# Electrostatic dispersion of a unipolar aerosol: seven problems in the margin

The line to be annotated is

$$n(t)=\frac{n_0}{1+Kn_0t}<\frac{1}{Kt},\qquad K=\frac{q^2B}{\varepsilon_0},\qquad t>0. \tag{1}$$

Here $n$ is the number concentration of particles and $n_0$ is its value at $t=0$. The mechanical mobility $B$ is the drift velocity per unit force, and the electrical mobility $Z=qB$ is the drift velocity per unit field. Units are SI, so $K$ is a volume per time. We take $q>0$; reversing the sign of the particle charge also reverses the field that the particles produce and leaves their mutual forces unchanged.

The premises are these.

- All particles have the same constant charge $q$ and the same constant mobility $B$.
- The gas has permittivity $\varepsilon_0$, contains no other space charge, and moves with a prescribed incompressible velocity field $\mathbf u$.
- The particles form a smooth density and drift without inertia in the mean electrostatic field $\mathbf E$.
- No particles are created, and a particle that reaches a wall is removed.
- Diffusion and collisions are left out.

Problem 4 restores diffusion, Problem 5 collisions, and Problem 6 admits unequal particles.

## 1. Beside "n(t)": the concentration at which place?

**Problem.** Equation (1) contains no position and no vessel size. Derive it for a cloud of any shape, and identify the point at which $n$ is to be read.

**Solution.** The force $q\mathbf E$ gives a particle the velocity

$$\mathbf w=\mathbf u+qB\mathbf E .$$

Gauss's law reads $\nabla\cdot\mathbf E=qn/\varepsilon_0$, and $\nabla\cdot\mathbf u=0$. The particle flow therefore has the divergence

$$\nabla\cdot\mathbf w=\frac{q^2B}{\varepsilon_0}\,n=Kn .$$

One factor $q$ comes from the source of the field and the other from the force on the particle. Conservation of particles, $\partial n/\partial t+\nabla\cdot(n\mathbf w)=0$, becomes

$$\frac{\partial n}{\partial t}+\mathbf w\cdot\nabla n=-Kn^2. \tag{2}$$

The left side is the time derivative $dn/dt$ taken along a particle path. Division by $-n^2$ gives $d(1/n)/dt=K$, and integration gives

$$\frac1n=\frac1{n_0}+Kt. \tag{3}$$

Taking the reciprocal yields the equality in (1).

> **Where to read it.** The concentration belongs to the surroundings of a moving particle, $n_0$ is the concentration at that particle's starting point, and $t$ is its travel time. The cloud need not be uniform. By (3), the volume per particle, $1/n$, grows at the constant rate $K$.

> **Where the electrodes went.** Charges on walls and electrodes contribute a field whose divergence vanishes in the gas. They change the paths and the times at which the paths end on a wall, but they do not enter (3).

## 2. Beside "at long time": how long?

**Problem.** Define the ceiling $n_c=1/(Kt)$. Find when it bounds $n$, when $n$ comes close to it, and how strongly $n$ still depends on $n_0$.

**Solution.** Equation (3) says $1/n=1/n_0+1/n_c$. Both terms on the right are positive, so

$$n<n_c=\frac{\varepsilon_0}{q^2Bt} \tag{4}$$

at every $t>0$ and for every finite $n_0$. Introduce the dispersion time and the reduced time,

$$\tau=\frac1{Kn_0},\qquad x=\frac t\tau=\frac{n_0}{n_c}.$$

Then

$$\frac n{n_0}=\frac1{1+x},\qquad \frac n{n_c}=\frac x{1+x},\qquad \left(\frac{\partial\ln n}{\partial\ln n_0}\right)_t=\frac1{1+x}.$$

The concentration halves at $t=\tau$. At $t=9\tau$ it has reached $9/10$ of the ceiling, and a small relative change in $n_0$ produces one tenth of that relative change in $n$. As $n_0\to\infty$ at fixed $t$, $n$ tends to $n_c$, so no lower bound than (4) can serve as a ceiling for all initial values.

> **Two statements in one.** The inequality holds from the start. The condition $t\gg\tau$ is what turns it into the approximate equality $n\approx n_c$, with the relative shortfall $1/(1+x)$.

> **The same bound for charge.** Multiplying (4) by $q$ gives $\rho<\varepsilon_0/(Zt)$ for the charge density $\rho=qn$. In this form the particle enters through its electrical mobility alone.

## 3. Beside "dispersion": where do the particles go?

**Problem.** An infinitely long, grounded tube of radius $R$ holds gas at rest and an initially uniform aerosol. Find the field and the paths, and show that the wall collects what the gas loses.

**Solution.** By symmetry and Gauss's law the field points radially outward, so no path enters from the wall. Every path starts with the same $n_0$, and by (3) the concentration stays uniform. Gauss's law for a coaxial cylinder of radius $r$ then gives the field and the potential,

$$E_r=\frac{qnr}{2\varepsilon_0},\qquad \varphi=\frac{qn\,(R^2-r^2)}{4\varepsilon_0}. \tag{5}$$

A particle moves according to

$$\frac{dr}{dt}=qBE_r=\frac{Kn_0\,r}{2(1+Kn_0t)},$$

which integrates to $r=r_0\sqrt{1+x}$. The particles still airborne at time $t$ are those that started inside the radius $R/\sqrt{1+x}$. Their share of the initial population, called the penetration, is the ratio of the two cross sections:

$$P=\frac1{1+x}.$$

This agrees with (1). The number arriving at the wall per unit time and unit length is

$$2\pi R\,n\cdot\frac{KnR}{2}=\pi R^2Kn^2, \tag{6}$$

which equals $-d(\pi R^2n)/dt$, the loss from the gas.

> **Why the radius cancels.** The drift speed at the wall grows in proportion to $R$, while the ratio of wall area to volume falls as $1/R$. At equal residence time and equal $n_0$, wide and narrow tubes have the same penetration.

## 4. Beside "cannot exceed": can diffusion break the bound?

**Problem.** Add Brownian diffusion with the Einstein coefficient $D=k_BTB$, where $T$ is the temperature. Take a closed, bounded region with $n=0$ on its wall and a smooth solution with $n\le N_0$ at $t=0$. Show that (4) holds everywhere in the region.

**Solution.** The diffusive flux $-D\nabla n$ adds $D\nabla^2n$ to the right side of (2). Compare $n$ with the uniform function

$$N(t)=\frac{N_0}{1+KN_0t},\qquad \frac{dN}{dt}=-KN^2 .$$

The difference $g=n-N$ obeys

$$\frac{\partial g}{\partial t}+\mathbf w\cdot\nabla g-D\nabla^2g=-K(n+N)\,g. \tag{7}$$

Suppose that $g$ is positive somewhere in a time interval $0\le t\le t_1$. It then has a positive maximum over the region and the interval. This maximum lies neither at $t=0$, where $g\le0$, nor on the wall, where $g=-N$. At an interior maximum with $t>0$ we have $\nabla g=0$, $\nabla^2g\le0$ and $\partial g/\partial t\ge0$. The left side of (7) is thus nonnegative there, while the right side is negative. The contradiction proves

$$n\le N(t)<\frac1{Kt}.$$

> **What survives.** With diffusion, $n\le N_0/(1+KN_0t)$, where $N_0$ bounds the initial concentration over the whole region, and the ceiling keeps its value. The proof places no restriction on the size of $D$ or on the pattern of the incompressible flow inside the region.

## 5. Beside "$n^2$": is this coagulation?

**Problem.** Collisions also remove particles at a rate proportional to $n^2$. Compare that rate with $Kn^2$ for equal spheres of diameter $d_p$. Let each pair diffuse with the relative coefficient $2D$, interact as two point charges, and stick on contact. Use the steady pair distribution.

**Solution.** At separation $r$ the pair energy $W$ is given by

$$\frac{W(r)}{k_BT}=\frac{y\,d_p}{r},\qquad y=\frac{q^2}{4\pi\varepsilon_0d_pk_BT},$$

so $y$ is the contact energy in units of $k_BT$. Let $c(r)$ be the concentration of partners around one particle, with $c(d_p)=0$ and $c(\infty)=n$. Diffusion and drift together carry the inward current

$$J=8\pi Dr^2\left(\frac{dc}{dr}+\frac{c}{k_BT}\frac{dW}{dr}\right)=8\pi Dr^2e^{-yd_p/r}\,\frac{d}{dr}\!\left(c\,e^{yd_p/r}\right).$$

In the steady state $J$ is independent of $r$. Integration from contact to infinity gives

$$n=\frac{J}{8\pi D}\int_{d_p}^\infty\frac{e^{yd_p/r}}{r^2}\,dr=\frac{J}{8\pi D}\,\frac{e^y-1}{y\,d_p}.$$

The Einstein relation makes $4\pi Dd_py=K$, so $J=2Kn/(e^y-1)$. The number of collisions per unit volume and time is $nJ/2$, the half preventing each pair from being counted twice. Each collision lowers the particle number by one. While the particles are still equal, therefore,

$$\frac{\text{loss by collisions}}{\text{loss by dispersion}}=\frac{nJ/2}{Kn^2}=\frac1{e^y-1}. \tag{8}$$

> **How to tell them apart.** The ratio depends on neither concentration nor mobility, and dispersion is the faster process for $y>\ln2$. Collisions leave the airborne mass and charge unchanged, whereas dispersion in a tube carries both to the wall.

## 6. Beside "equal particles": what if they differ?

**Problem.** Fill the tube of Problem 3 uniformly with several species, of charges $q_i\ge0$, mobilities $B_i$ and concentrations $n_i$. Relate their penetrations and find the bound that remains.

**Solution.** All species feel the field of the total charge density $\rho=\sum_iq_in_i$. With $Z_i=q_iB_i$, the velocity field of species $i$ has the divergence $Z_i\rho/\varepsilon_0$. Each species stays uniform and obeys

$$\frac{dn_i}{dt}=-\frac{Z_i\rho}{\varepsilon_0}\,n_i .$$

Its penetration is

$$P_i=e^{-Z_is},\qquad s=\frac1{\varepsilon_0}\int_0^t\rho\,dt' .$$

Eliminating $s$ between two charged species gives $P_i=P_j^{\,Z_i/Z_j}$. Let $Z_{\min}$ be the smallest electrical mobility among the charged species. Multiplying each rate equation by $q_i$ and summing gives

$$\frac{d\rho}{dt}=-\frac\rho{\varepsilon_0}\sum_iZ_iq_in_i\le-\frac{Z_{\min}}{\varepsilon_0}\,\rho^2 .$$

Hence $d(1/\rho)/dt\ge Z_{\min}/\varepsilon_0$, and

$$\rho<\frac{\varepsilon_0}{Z_{\min}t}.$$

> **What escapes the ceiling.** A neutral species has $Z_i=0$ and $P_i=1$. It contributes nothing to $\rho$, so the bound sets no limit on its concentration.

## 7. Beside the whole line: tungsten oxide between a charger and a filter

**Problem.** Exhaust carrying tungsten oxide particles leaves a charger and reaches a filter through a grounded duct of radius $R$ = 25 mm and length $L$ = 5 m. The gas speed is $U$ = 0.5 m/s and the temperature is 300 K.

Represent the aerosol by equal spheres with the following assumed model parameters:

- diameter $d_p$ = 100 nm and charge of 4 elementary charges;
- particle density $\rho_p$ = 7000 kg/m³;
- gas viscosity $\eta$ = 1.8 × 10⁻⁵ Pa s;
- slip factor $C$ = 3, defined by Stokes's law in the form $B=C/(3\pi\eta d_p)$.

Assume plug flow and no ions downstream of the charger. Treat each slice of gas as a section of the infinite tube of Problem 3, with age $t=z/U$ at distance $z$ from the charger, and leave out the end fields of the finite charge column. All results below belong to this model.

(a) Find the ceiling at the filter and the response to the inlet concentration. For $n_0$ = 1.0 × 10⁸ cm⁻³, find (b) the load on the filter, (c) the position of the wall deposit, (d) the sizes of the omitted inertia, of the axial drift implied by (5) and of collisions between the charged particles, and (e) the effect, without collisions, of leaving a fraction $f$ = 0.1 of the particles uncharged.

**Solution.**

**(a) The ceiling.** The mobilities are $B$ = 1.77 × 10¹¹ s/kg and $Z$ = 1.13 × 10⁻⁷ m²/(V s), which give $K$ = 8.20 × 10⁻¹⁵ m³/s. The residence time is $t_L=L/U$ = 10 s. By (4), the concentration $n_L$ at the filter lies below

$n_c=\varepsilon_0U/(q^2BL)$ = 1.22 × 10⁷ cm⁻³.

Problem 4, applied to the cross section of a moving slice, shows that radial diffusion leaves this bound intact. With $X=Kn_0t_L$, equation (1) gives:

| $n_0$ (cm⁻³) | $X$ | $n_L$ (cm⁻³) | Penetration | $n_L/n_c$ |
|---|---|---|---|---|
| 10⁶ | 0.0820 | 9.24 × 10⁵ | 0.924 | 0.0758 |
| 10⁷ | 0.820 | 5.49 × 10⁶ | 0.549 | 0.451 |
| 10⁸ | 8.20 | 1.09 × 10⁷ | 0.109 | 0.891 |

The tenfold rise in inlet concentration between the last two rows raises the concentration at the filter by a factor of 1.98. No further rise at the inlet can add more than a factor of 1.12.

The concentration $n_L$ at the filter is plotted against $n_0$ on logarithmic axes, with $K$ = 8.20 × 10⁻¹⁵ m³/s and $t_L$ = 10 s held fixed. A dilute aerosol passes almost without loss and follows the line $n_L=n_0$, whereas a dense one approaches the ceiling $n_c$ = 1.22 × 10⁷ cm⁻³ from below and hardly depends on its inlet value. The two limiting lines cross at $X=1$, where $n_0=n_c$ and half of the particles reach the filter.

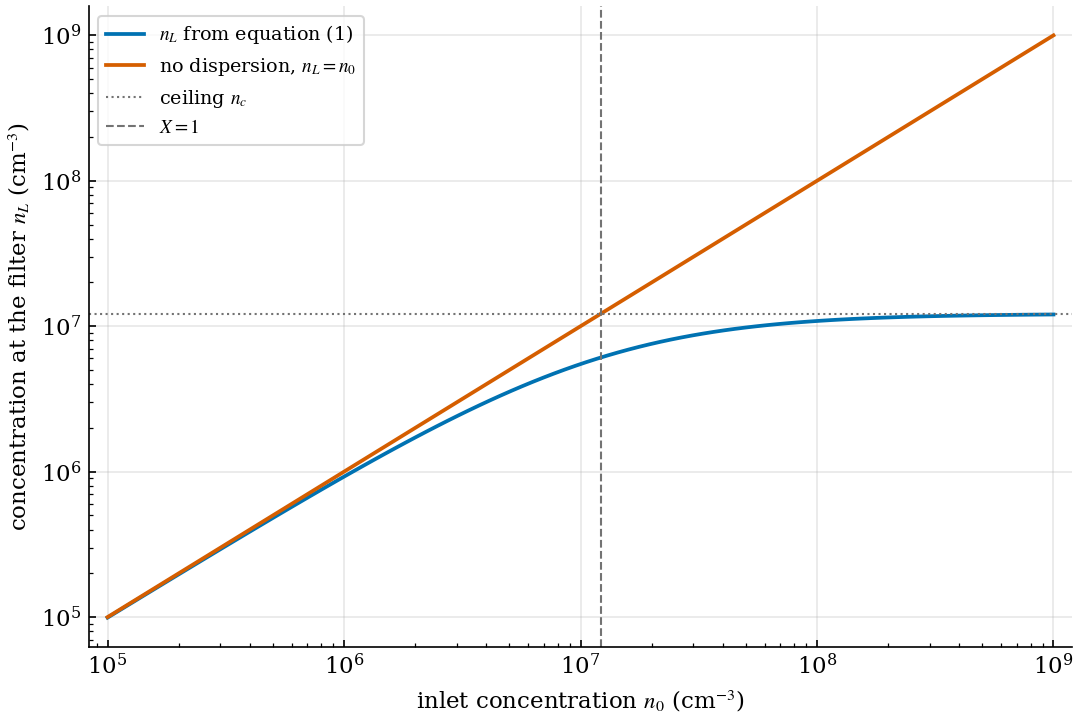

**(b) The filter load.** One particle has the mass $m=\pi\rho_pd_p^3/6$ = 3.67 × 10⁻¹⁸ kg. The volume flow is $Q=\pi R^2U$ = 9.82 × 10⁻⁴ m³/s. With the duct volume $V=\pi R^2L$ we have $t_L=V/Q$, so the mass flow and the electric current into the filter obey

$$\dot M=mQn_L<\frac{\varepsilon_0mQ^2}{q^2BV},\qquad I=qQn_L<\frac{\varepsilon_0Q^2}{ZV}.$$

Of the 3.60 × 10⁻⁷ kg/s leaving the charger, 3.91 × 10⁻⁸ kg/s reach the filter, against a ceiling of 4.39 × 10⁻⁸ kg/s. The current is 6.84 × 10⁻⁹ A, against a ceiling of 7.67 × 10⁻⁹ A. Doubling the particle charge divides the mass ceiling by four; doubling the flow through the same duct multiplies it by four.

**(c) The wall deposit.** The duct collects 89.1 percent of the incoming mass. By (6), the deposition rate per unit length is proportional to $n^2$, so it is $(1+X)^2$ = 84.7 times as large at the inlet as at the filter. The fraction of the incoming particles deposited before position $z$ is $x/(1+x)$, with $x=Xz/L$. Setting this equal to half of $X/(1+X)$ gives $x=X/(2+X)$, or

$$z_{1/2}=\frac{L}{2+X}.$$

Half of the deposit lies within 0.490 m of the charger.

**(d) The omitted terms.** The equation of motion $m\,dv/dt=-v/B$ for a velocity $v$ relative to the gas gives the relaxation time $mB$ = 6.48 × 10⁻⁷ s. The dispersion time at the inlet is $\tau$ = 1.22 s, and the ratio of the two is 5.32 × 10⁻⁷.

At the inlet, (5) gives a wall field of 9.05 × 10⁴ V/m and a radial drift speed of 0.0103 m/s. Since $dn/dz=-Kn^2/U$, the potential in (5) also varies along the duct. Its axial gradient is largest on the axis, where it implies a drift speed $v_z$ with

$$\frac{v_z}{U}=-\frac{qB}{U}\,\frac{\partial\varphi}{\partial z}=\left(\frac{KnR}{2U}\right)^2 .$$

This ratio counts the variation of (5) from slice to slice and does not include the end fields. It is greatest for $n=n_0$, where it equals 4.21 × 10⁻⁴.

The contact energy is $y$ = 8.91, and the collision ratio (8) is 1.35 × 10⁻⁴. 

**(e) Incomplete charging.** The collision ratio in (d) applies to pairs of charged particles, so the absence of collisions is a separate premise here. Under this premise, Problem 6 lets the neutral particles pass unchanged, while the charged ones follow (1) from the initial value $(1-f)n_0$. The total concentration at the filter is

$$n_{\text{tot}}=fn_0+\frac{(1-f)\,n_0}{1+(1-f)X},$$

which equals 2.07 × 10⁷ cm⁻³, or 1.70 times $n_c$. The total thus exceeds the ceiling, while the charged part, 1.07 × 10⁷ cm⁻³, remains below $\varepsilon_0/(q^2Bt_L)$.